# External film resistance and the Damköhler number

A catalytic surface consumes gas at the concentration next to it, while an instrument reports the concentration in the stream. This tutorial derives the relation between the two and shows how to recover a surface rate constant from a measured rate. The running case is a platinum wire that oxidises traces of hydrogen in the air-diluted exhaust of an epitaxy tool run on hydrogen carrier gas:

$$\mathrm{H_2+\tfrac12 O_2\rightarrow H_2O}.$$

## 1. Premises and conventions

The derivation rests on these premises.

1. The state is steady, so hydrogen does not accumulate in the gas film or on the surface.
2. Hydrogen is dilute. Its flux towards the surface is proportional to the concentration difference across the film, with a mass-transfer coefficient $k_m$ that does not depend on concentration.
3. Gas and wire share one uniform temperature $T$.
4. Oxygen is in excess, and its concentration at the wire is taken as constant. Its influence on the rate is contained in the rate constant $k$.
5. The reaction is irreversible and has order $n>0$ in hydrogen. Water does not enter the rate law.
6. The bulk concentration $C_b$, the surface concentration $C_s$ and $k_m$ are uniform over the active surface.

The flux $N$ is counted positive towards the surface, in moles of hydrogen per geometric surface area and time. The two laws are

$$N=k_m(C_b-C_s),\qquad N=kC_s^{\,n}. \tag{1}$$

Here $k_m$ has the unit m/s, and $k$ has the unit (m/s)(m³/mol)$^{n-1}$. For $n=1$ both are velocities.

## 2. The transfer coefficient of a film around a wire

Let a wire of radius $a$ be surrounded by a stagnant gas film that reaches to radius $b$. The concentration is $C_s$ at $a$ and $C_b$ at $b$, and the diffusion coefficient $D$ is constant. The concentration depends on the radius $\rho$ alone.

By Fick's law, the inward molar flow per unit length of wire is $2\pi\rho D\,dC/d\rho$. No hydrogen reacts within the film, so this flow is the same at every radius. At the wire it equals $2\pi aN$. Hence

$$\frac{dC}{d\rho}=\frac{aN}{D\rho}.$$

Integration from $a$ to $b$ gives

$$C_b-C_s=\frac{aN}{D}\ln\frac ba .$$

Comparison with the first law in (1) yields

$$k_m=\frac{D}{a\ln(b/a)}. \tag{2}$$

For a film of thickness $\delta=b-a$ that is thin compared with $a$, $\ln(1+\delta/a)$ tends to $\delta/a$, and (2) tends to the flat-film result $k_m=D/\delta$.

Sections 3 to 7 use $k_m$ without reference to its origin. They therefore hold for any geometry that meets the premises of Section 1.

## 3. The surface balance in dimensionless form

In the steady state the hydrogen that arrives is the hydrogen that reacts:

$$k_m(C_b-C_s)=kC_s^{\,n}.$$

Define the concentration ratio $u=C_s/C_b$ and divide by $k_mC_b$. The result is

$$1-u=\mathrm{Da}\,u^n,\qquad \mathrm{Da}=\frac{kC_b^{\,n-1}}{k_m}. \tag{3}$$

The Damköhler number $\mathrm{Da}$ compares two rates. Its numerator, after multiplication by $C_b$, is the reaction rate $kC_b^{\,n}$ that the surface would have at bulk concentration. Its denominator, multiplied in the same way, is the flux $k_mC_b$ that the film would pass if the surface concentration were zero.

Equation (3) has one physical solution. Consider

$$f(u)=1-u-\mathrm{Da}\,u^n .$$

For $n>0$ and $\mathrm{Da}>0$ this function falls strictly on the interval from 0 to 1. It starts at $f(0)=1$ and ends at $f(1)=-\mathrm{Da}<0$. It therefore crosses zero once, and the crossing satisfies $0<u<1$.

## 4. Effectiveness factor and Carberry number

The external effectiveness factor $\eta$ is the actual rate divided by the rate at bulk concentration:

$$\eta=\frac{kC_s^{\,n}}{kC_b^{\,n}}=u^n. \tag{4}$$

The observed flux is thus $N=\eta kC_b^{\,n}$. Divide it by the largest flux that the film can pass. This defines the Carberry number:

$$\mathrm{Ca}=\frac{N}{k_mC_b}=\eta\,\mathrm{Da}. \tag{5}$$

The transport law in (1) also gives $N/(k_mC_b)=1-u$. Therefore

$$u=1-\mathrm{Ca}=1-\eta\,\mathrm{Da}.$$

Insertion into (4) produces the general result:

$$\boxed{\eta=(1-\eta\,\mathrm{Da})^n=(1-\mathrm{Ca})^n},\qquad 0<\mathrm{Ca}<1. \tag{6}$$

The two forms serve two tasks. If $k$ is known, $\mathrm{Da}$ is known and (6) is an equation for $\eta$. If $N$ has been measured, $\mathrm{Ca}$ follows from $N$, $k_m$ and $C_b$ without knowledge of $k$, and (6) gives $\eta$ directly for a chosen order.

The second task ends with the rate constant. Since $C_s=C_b(1-\mathrm{Ca})$,

$$k=\frac{N}{[C_b(1-\mathrm{Ca})]^n},\qquad \mathrm{Da}=\frac{\mathrm{Ca}}{(1-\mathrm{Ca})^n}. \tag{7}$$

Equation (6) also supplies a bound on the error made by setting $C_s=C_b$. For $n\ge1$, Bernoulli's inequality gives $(1-\mathrm{Ca})^n\ge1-n\mathrm{Ca}$. For $0<n<1$, a base between 0 and 1 gives $(1-\mathrm{Ca})^n\ge1-\mathrm{Ca}$. Together,

$$1-\eta\le\max(1,n)\,\mathrm{Ca}.$$

To keep the rate within a fraction $\varepsilon$ of its value at bulk concentration, it is thus sufficient that $\mathrm{Ca}\le\varepsilon/\max(1,n)$.

## 5. Closed forms for three orders

**First order.** Equation (3) becomes $1-u=\mathrm{Da}\,u$. Since $\eta=u$,

$$\eta=\frac1{1+\mathrm{Da}}. \tag{8}$$

With $\mathrm{Da}=k/k_m$, the flux $N=\eta kC_b$ can be written as

$$N=\frac{C_b}{1/k+1/k_m}.$$

Reaction and film therefore act as two resistances in series.

**Second order.** Equation (3) becomes $\mathrm{Da}\,u^2+u-1=0$. Its roots have the product $-1/\mathrm{Da}$, so one is negative. A negative concentration is excluded, and the positive root gives

$$\eta=u^2=\left[\frac{\sqrt{1+4\mathrm{Da}}-1}{2\mathrm{Da}}\right]^2. \tag{9}$$

The square of the rejected root also satisfies $\eta=(1-\eta\,\mathrm{Da})^2$, but it has $\eta\,\mathrm{Da}>1$. The condition $\mathrm{Ca}<1$ in (6) removes it.

**Half order.** Set $s=\sqrt u$. Equation (3) becomes $s^2+\mathrm{Da}\,s-1=0$. Since $\eta=s$, the positive root gives

$$\eta=\frac{\sqrt{\mathrm{Da}^2+4}-\mathrm{Da}}2. \tag{10}$$

## 6. The two limits

For small $\mathrm{Da}$, (3) gives $1-u=\mathrm{Da}\,u^n\le\mathrm{Da}$, so $u$ tends to 1. To first order, $u=1-\mathrm{Da}$ and

$$\eta=1-n\,\mathrm{Da}.$$

The flux then tends to $kC_b^{\,n}$, and the measurement reports surface kinetics.

For large $\mathrm{Da}$, (3) gives $u^n=(1-u)/\mathrm{Da}\le1/\mathrm{Da}$, so $u$ tends to 0. Then $\mathrm{Ca}=1-u$ tends to 1, and

$$\eta\rightarrow\frac1{\mathrm{Da}},\qquad N\rightarrow k_mC_b.$$

The limiting flux contains neither $k$ nor $n$. A measurement in this limit reports the film.

How does the effectiveness factor pass from one limit to the other, and how much does the order matter on the way? The plot shows $\eta$ from (8), (9) and (10) against $\mathrm{Da}$, together with the smaller of the two limiting values 1 and $1/\mathrm{Da}$. On the logarithmic scale each curve is farthest below these limits at $\mathrm{Da}=1$, and the gap grows with the order $n$.

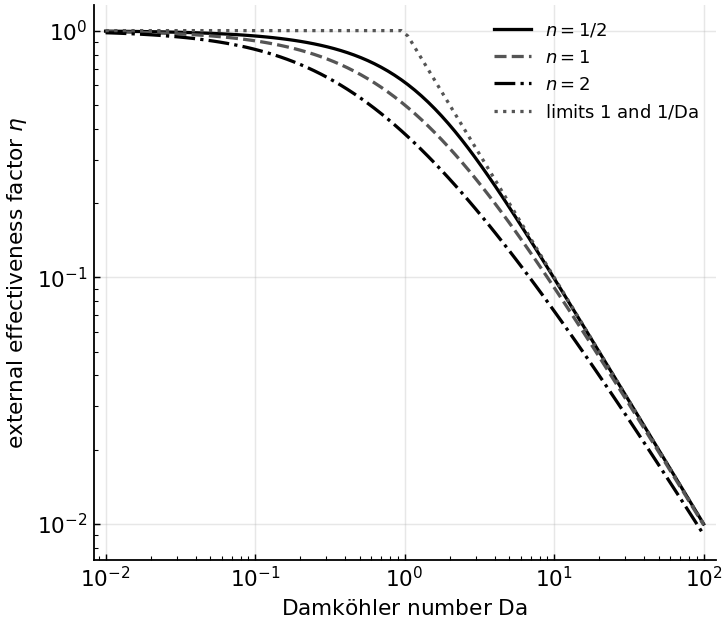

## 7. What a rate measurement sees between the limits

Take the logarithm of (3) and differentiate:

$$-\frac{du}{1-u}=d\ln\mathrm{Da}+n\frac{du}{u}.$$

Collect the terms in $du$:

$$du=-\frac{u(1-u)}{u+n(1-u)}\,d\ln\mathrm{Da}.$$

Since $\mathrm{Ca}=1-u$, we have $d\ln\mathrm{Ca}=-du/(1-u)$. Hence

$$d\ln\mathrm{Ca}=\sigma\,d\ln\mathrm{Da},\qquad \sigma=\frac{1-\mathrm{Ca}}{1+(n-1)\mathrm{Ca}}. \tag{11}$$

Now use $N=k_mC_b\,\mathrm{Ca}$ and the definition of $\mathrm{Da}$:

$$d\ln N=\sigma\,d\ln k+(1-\sigma)\,d\ln k_m+[1+(n-1)\sigma]\,d\ln C_b. \tag{12}$$

Each coefficient has a direct use.

**Apparent order.** At fixed $k$ and $k_m$, the slope of $\ln N$ against $\ln C_b$ is

$$n_{\rm app}=1+(n-1)\sigma=\frac{n}{1+(n-1)\mathrm{Ca}}. \tag{13}$$

It moves from $n$ at small $\mathrm{Ca}$ to 1 as $\mathrm{Ca}$ tends to 1. For $n=1$ it equals 1 at every $\mathrm{Ca}$, so an apparent order of 1 does not by itself show that the film resistance is absent.

**Apparent activation energy.** Define the activation energy of a quantity $y$ as $-R\,d\ln y/d(1/T)$, with the gas constant $R$. Let $E$ and $E_m$ be the values for $k$ and $k_m$. At fixed $C_b$, (12) gives

$$E_{\rm app}=\sigma E+(1-\sigma)E_m .$$

The observed value is a weighted mean of the two. For $n=1$ the weight $\sigma$ equals $\eta$.

**Response to flow.** Suppose that $k_m$ is changed by a known small factor while $k$ and $C_b$ stay fixed. The logarithmic slope $q=d\ln N/d\ln k_m$ is

$$q=1-\sigma=\frac{n\,\mathrm{Ca}}{1+(n-1)\mathrm{Ca}}.$$

Solving for the Carberry number gives

$$\mathrm{Ca}=\frac{q}{n-(n-1)q}.$$

This route needs the relative change of $k_m$, not its absolute value.

## 8. A porous catalyst: film and pores in series

Let the smooth surface be replaced by a porous catalyst of volume $V$ and external surface $S$. Any part of its boundary that is not in $S$ is impermeable. The reaction is first order, with rate constant $k_v$ per catalyst volume (unit 1/s), and the effective diffusivity $D_e$ is constant. The concentration $C_s$ is uniform over $S$. Define

$$L=\frac VS,\qquad \phi^2=\frac{k_vL^2}{D_e},\qquad \mathrm{Bi}=\frac{k_mL}{D_e}. \tag{14}$$

Here $\phi$ is the Thiele modulus and $\mathrm{Bi}$ is the Biot number for mass transfer.

Inside the catalyst, $D_e\nabla^2C=k_vC$, with $C=C_s$ on $S$ and zero flux through the impermeable boundary. These equations are linear, so $C/C_s$ does not depend on $C_s$. The internal effectiveness factor

$$\eta_i=\frac{1}{VC_s}\int_V C\,dV$$

is therefore fixed by the catalyst shape, the location of $S$ on its boundary, and $\phi$.

The total supply through the film equals the total consumption:

$$k_mS(C_b-C_s)=\eta_ik_vVC_s .$$

Divide by $k_mS$ and solve for the concentration ratio:

$$\frac{C_s}{C_b}=\frac1{1+\eta_ik_vL/k_m}.$$

The overall effectiveness factor compares the actual rate with the rate at $C_b$ throughout the volume, so $\eta_o=\eta_iC_s/C_b$. Its reciprocal is

$$\frac1{\eta_o}=\frac1{\eta_i}+\frac{k_vL}{k_m}.$$

From (14), $\phi^2/\mathrm{Bi}=k_vL/k_m$. Thus

$$\boxed{\frac1{\eta_o}=\frac1{\eta_i}+\frac{\phi^2}{\mathrm{Bi}}}. \tag{15}$$

For a flat porous layer of thickness $L$ on an impermeable support, let $x$ be the distance from the support. The internal profile that satisfies both boundary conditions is

$$C=C_s\frac{\cosh(\phi x/L)}{\cosh\phi}.$$

Its mean over the layer gives $\eta_i=\tanh\phi/\phi$, and (15) becomes

$$\frac1{\eta_o}=\frac{\phi}{\tanh\phi}+\frac{\phi^2}{\mathrm{Bi}}.$$

The length in (14) matters. For a sphere of radius $R_s$, $V/S=R_s/3$. If the modulus and the Biot number are formed with $R_s$ instead, and called $\phi_R$ and $\mathrm{Bi}_R$, the film term in (15) must be written as $\phi_R^2/(3\,\mathrm{Bi}_R)$.

## 9. Numerical illustration: lean hydrogen on a platinum wire

A smooth model wire of radius 0.05 mm and active length 10 mm is held in the exhaust stream. Gas and wire are at 400 K, the pressure is 100 kPa, and the hydrogen mole fraction is 0.02 %. The made-up reading of the exercise is a hydrogen consumption of 8 × 10⁻⁹ mol/s. The diffusion coefficient is an assumed 1.2 cm²/s, and the stagnant film reaches to an assumed radius of 0.5 mm. The reaction is first assumed to be of order $n=1$.

**Bulk concentration.** The ideal gas law gives $C_b=x_bp/(RT)$, with $x_b$ the mole fraction. This is 0.00601 mol/m³.

**Film.** Equation (2) gives $k_m$ = 1.04 m/s. The largest flux that the film can pass, $k_mC_b$, is 0.00627 mol/(m² s).

**Observed flux.** The active area is $2\pi a\ell$, where $\ell$ is the active length. Division of the reading by this area gives $N$ = 0.00255 mol/(m² s).

**Carberry number.** Equation (5) gives $\mathrm{Ca}$ = 0.406. The surface concentration is $C_b(1-\mathrm{Ca})$ = 0.00357 mol/m³.

**Effectiveness and rate constant.** For $n=1$, (6) gives $\eta$ = 0.594, and (7) gives $\mathrm{Da}$ = 0.684 and $k$ = 0.713 m/s. Had the bulk concentration been used in place of the surface concentration, the quotient $N/C_b$ would have given 0.423 m/s, which is too small by the factor $\eta$.

**Sensitivity of the result.** At fixed $k_m$ and $C_b$, (12) gives $d\ln k/d\ln N=1/\sigma$. A small relative error of the reading therefore enters $k$ multiplied by 1.68. At fixed $N$ and $C_b$, (12) gives $d\ln k/d\ln k_m=-(1-\sigma)/\sigma$, which for $n=1$ equals $-\mathrm{Da}$. A small relative increase of $k_m$ thus lowers the inferred $k$ by 0.684 times that relative increase.

**The role of the assumed order.** The same reading interpreted with $n=2$ has the same $\mathrm{Ca}$, but (6) now gives $\eta$ = 0.353 and (7) gives $\mathrm{Da}$ = 1.15. One reading cannot decide between the two orders. A small change of $C_b$ can: by (13), the apparent order at this operating point is 1 for the first-order model and 1.42 for the second-order model.

For the first-order model wire, the film thus reduces the rate to 59.4 % of its value at bulk concentration, and the rate constant corrected for the film is 0.713 m/s.